# Stress voiding without current: the apparent activation energy and its sign change

**Conventions.** Temperatures in formulas are absolute, $k$ is Boltzmann's constant, and $u=1/(kT)$. Tensile stress is positive. The rate $R$ is the initial growth rate of void volume, taken before the voids relax the stress.

## Problem 1: The rate law

*A capped metal line is stress-free at $T_0$. Its thermal expansion coefficient exceeds that of its surroundings by $\Delta\alpha>0$. The stress is elastic with an effective modulus $M$, and voids grow at the rate $A\sigma^N e^{-Q/kT}$ with $N>0$ and $Q>0$. All of these parameters are independent of temperature. Find $R(T)$ for $T<T_0$.*

**Lecturer:** On cooling from $T_0$, the metal would shrink more than its surroundings allow. It is therefore in tension:

$$\sigma=M\,\Delta\alpha\,(T_0-T).$$

Inserting this into the growth law gives

$$R(T)=C\,(T_0-T)^N e^{-Q/kT},\qquad C=A\,(M\,\Delta\alpha)^N .$$

**Student:** You have hidden the modulus and the expansion mismatch in $C$. Don't I need them?

**Lecturer:** For the absolute rate, yes. For a ratio of rates at two temperatures, $C$ cancels. A slope of $\ln R$ doesn't contain it either, because $\ln C$ is a constant.

## Problem 2: The local Arrhenius slope

*Define $Q_\text{app}=-\,d\ln R/du$. Find it for the rate of Problem 1.*

**Student:** The exponential contains $Q$, so the slope is $Q$.

**Lecturer:** That would follow if the prefactor were constant. Here it depends on temperature. Take the logarithm:

$$\ln R=\ln C+N\ln(T_0-T)-Qu .$$

Since $T=1/(ku)$, we have $dT/du=-kT^2$. The chain rule then gives

$$\frac{d\ln R}{du}=\frac{-N}{T_0-T}\,(-kT^2)-Q=\frac{NkT^2}{T_0-T}-Q,$$

and therefore

$$\boxed{Q_\text{app}(T)=Q-\frac{NkT^2}{T_0-T}}$$

**Student:** So heating the line lowers its barrier?

**Lecturer:** No. $Q$ is the same constant throughout. The subtracted term comes from the driving force: heating speeds up the atoms but reduces the stress that moves them. $Q_\text{app}$ records both effects.

## Problem 3: The sign change

*Show that $Q_\text{app}$ changes sign once between $0$ and $T_0$, that this happens at the maximum of the rate, and find the temperature $T^*$ of the maximum. What happens as $T$ approaches $T_0$ from below?*

**Student:** A difference of two terms could cross zero several times.

**Lecturer:** Differentiate it:

$$\frac{dQ_\text{app}}{dT}=-Nk\,\frac{2T(T_0-T)+T^2}{(T_0-T)^2}=-\frac{NkT(2T_0-T)}{(T_0-T)^2}<0 .$$

So $Q_\text{app}$ falls steadily. It starts from $Q>0$ as $T\to0$. At the other end,

$$(T_0-T)\,Q_\text{app}\to -NkT_0^2 ,$$

and since $T_0-T$ tends to zero through positive values, $Q_\text{app}\to-\infty$. A continuous, strictly decreasing function with these limits has exactly one zero.

**Student:** And why is that zero a maximum of the rate, not a minimum?

**Lecturer:** Because

$$\frac{d\ln R}{dT}=\frac{Q_\text{app}}{kT^2}.$$

The rate rises while $Q_\text{app}>0$ and falls once $Q_\text{app}<0$. Setting $Q_\text{app}=0$ gives

$$NkT^{*2}+QT^*-QT_0=0 .$$

The positive root, with its numerator rationalised, is

$$T^*=\frac{2T_0}{1+\sqrt{1+4NkT_0/Q}} .$$

The denominator exceeds 2, so $T^*<T_0$, as required.

## Problem 4: Two ovens instead of a derivative

*Rates $R_1$ and $R_2$ are measured at $T_1<T_2<T_0$. Relate the two-point slope $Q_{12}=\ln(R_2/R_1)/(u_1-u_2)$ to $Q_\text{app}$.*

**Student:** Nobody hands me a derivative. I have two ovens and a ruler.

**Lecturer:** Then your ruler takes an average. Integrating $d\ln R=-Q_\text{app}\,du$ from $u_1$ to $u_2$ gives

$$Q_{12}=\frac{1}{u_1-u_2}\int_{u_2}^{u_1}Q_\text{app}\,du .$$

Directly from the rate law,

$$Q_{12}=Q-\frac{N}{u_1-u_2}\,\ln\frac{T_0-T_1}{T_0-T_2}.$$

As the mean of a strictly decreasing function of $T$, $Q_{12}$ lies between $Q_\text{app}(T_2)$ and $Q_\text{app}(T_1)$. If the ovens lie on opposite sides of $T^*$, it can have either sign or vanish.

**Student:** So a flat Arrhenius plot from two points doesn't prove that the barrier is zero.

**Lecturer:** Within this model, it means that the gain in mobility and the loss of stress cancel between those two temperatures.

## Problem 5: A capped Cu line

*A capped Cu line has $Q=$ 1.0 eV and $T_0=$ 300 °C. It is tested at 175 °C. Take an assumed stress exponent $N=$ 3.*

*(a) Find $Q_\text{app}$ at the test temperature and locate the rate maximum.*
*(b) A second oven runs at 275 °C. Find the local slope there and the two-point slope.*
*(c) Extrapolate from the test to service at 105 °C.*

**Lecturer:** Adding 273.15 to the Celsius readings gives $T=$ 448.15 K and $T_0=$ 573.15 K. What is the correction?

**Student:** (a) $NkT^2/(T_0-T)$ is 0.415 eV. That leaves $Q_\text{app}=$ 0.585 eV. But the barrier was 1.0 eV!

**Lecturer:** It still is. To recover it from a measured local slope, add the correction back. Now the maximum.

**Student:** The root formula gives $T^*=$ 507 K, or 234 °C. The test is on the rising side, so its slope is positive. Why not test at the maximum, where voids grow fastest?

**Lecturer:** The local slope there is zero whatever $Q$ is. The position of the maximum does carry information: if $N$ and $T_0$ are known, $Q=NkT^{*2}/(T_0-T^*)$.

**Student:** (b) The second oven is above $T^*$. There I get $Q_\text{app}=$ −2.11 eV, which is negative and larger in magnitude than $Q$ itself.

**Lecturer:** And the two ovens together?

**Student:** The hotter oven gives 0.901 times the rate of the cooler one, so $Q_{12}=$ −0.0221 eV. The hotter test is the slower one.

**Lecturer:** Right. An Arrhenius line through those two points would predict faster voiding at service than in either oven. Let us see what the rate law says.

**Student:** (c) I'd put $Q$ into the exponential and divide the rates.

**Lecturer:** Compare three versions of the acceleration factor $a=R(T_\text{test})/R(T_\text{service})$. The full rate law gives

$$a=\left(\frac{T_0-T_\text{test}}{T_0-T_\text{service}}\right)^{N}\exp\!\left[\frac{Q}{k}\left(\frac1{T_\text{service}}-\frac1{T_\text{test}}\right)\right].$$

The other two drop the power factor. One keeps $Q$ in the exponential, and the other replaces it by the local slope at the test temperature.

| Extrapolation | $a$ |
|---|---|
| Local slope at the test, held constant | 16.5 |
| Full rate law | 31.8 |
| $Q$ alone, stress factor omitted | 121 |

**Student:** The full result lies between the other two. Is that luck?

**Lecturer:** No. By Problem 4, $\ln a$ is the integral of $Q_\text{app}$ over $u$ from test to service. Between those temperatures, $Q_\text{app}$ is above its value at the test and below $Q$. The integral is bounded accordingly.

How do the three extrapolations separate between test and service? The Arrhenius plot shows each rate relative to its value at the test, with $Q=$ 1.0 eV, $T_0=$ 300 °C and $N=$ 3 held fixed. From the common test point toward service, on the right, the full rate law runs between the two straight lines; on the hot side it passes through its maximum and drops below both.

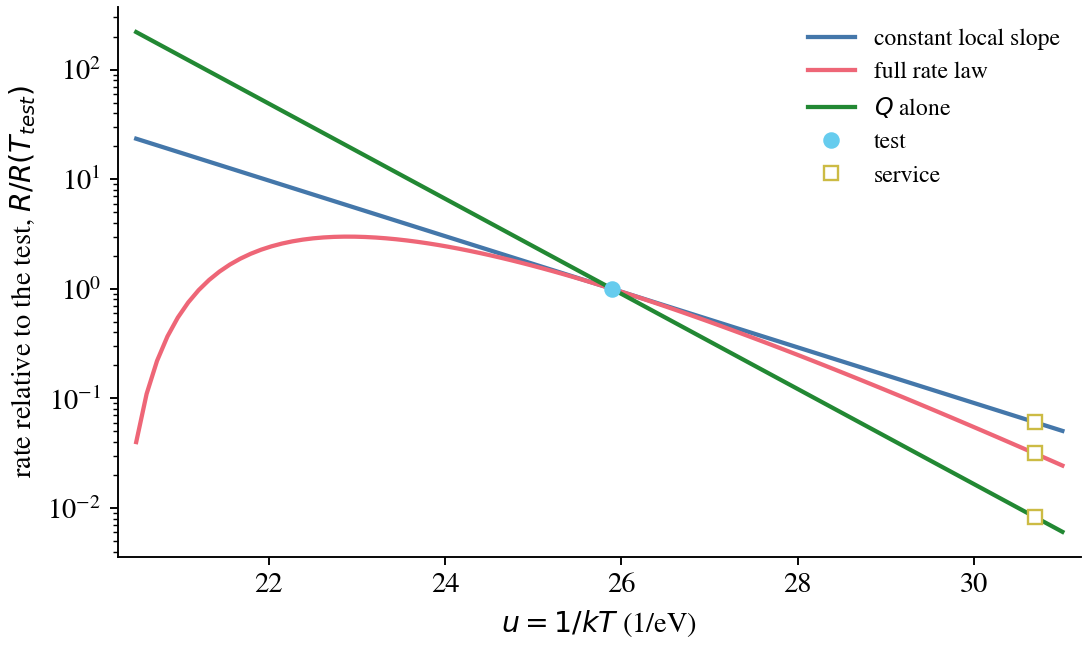

**Student:** Then my method is the dangerous one?

**Lecturer:** It overstates the acceleration by a factor of 3.80, and so predicts too low a service rate. The constant local slope errs the other way: it predicts too high a service rate. These numbers belong to the model with the assumed $N$. The ordering holds for every $N>0$ and $Q>0$ under the premises of Problem 1, with service colder than test and both below $T_0$.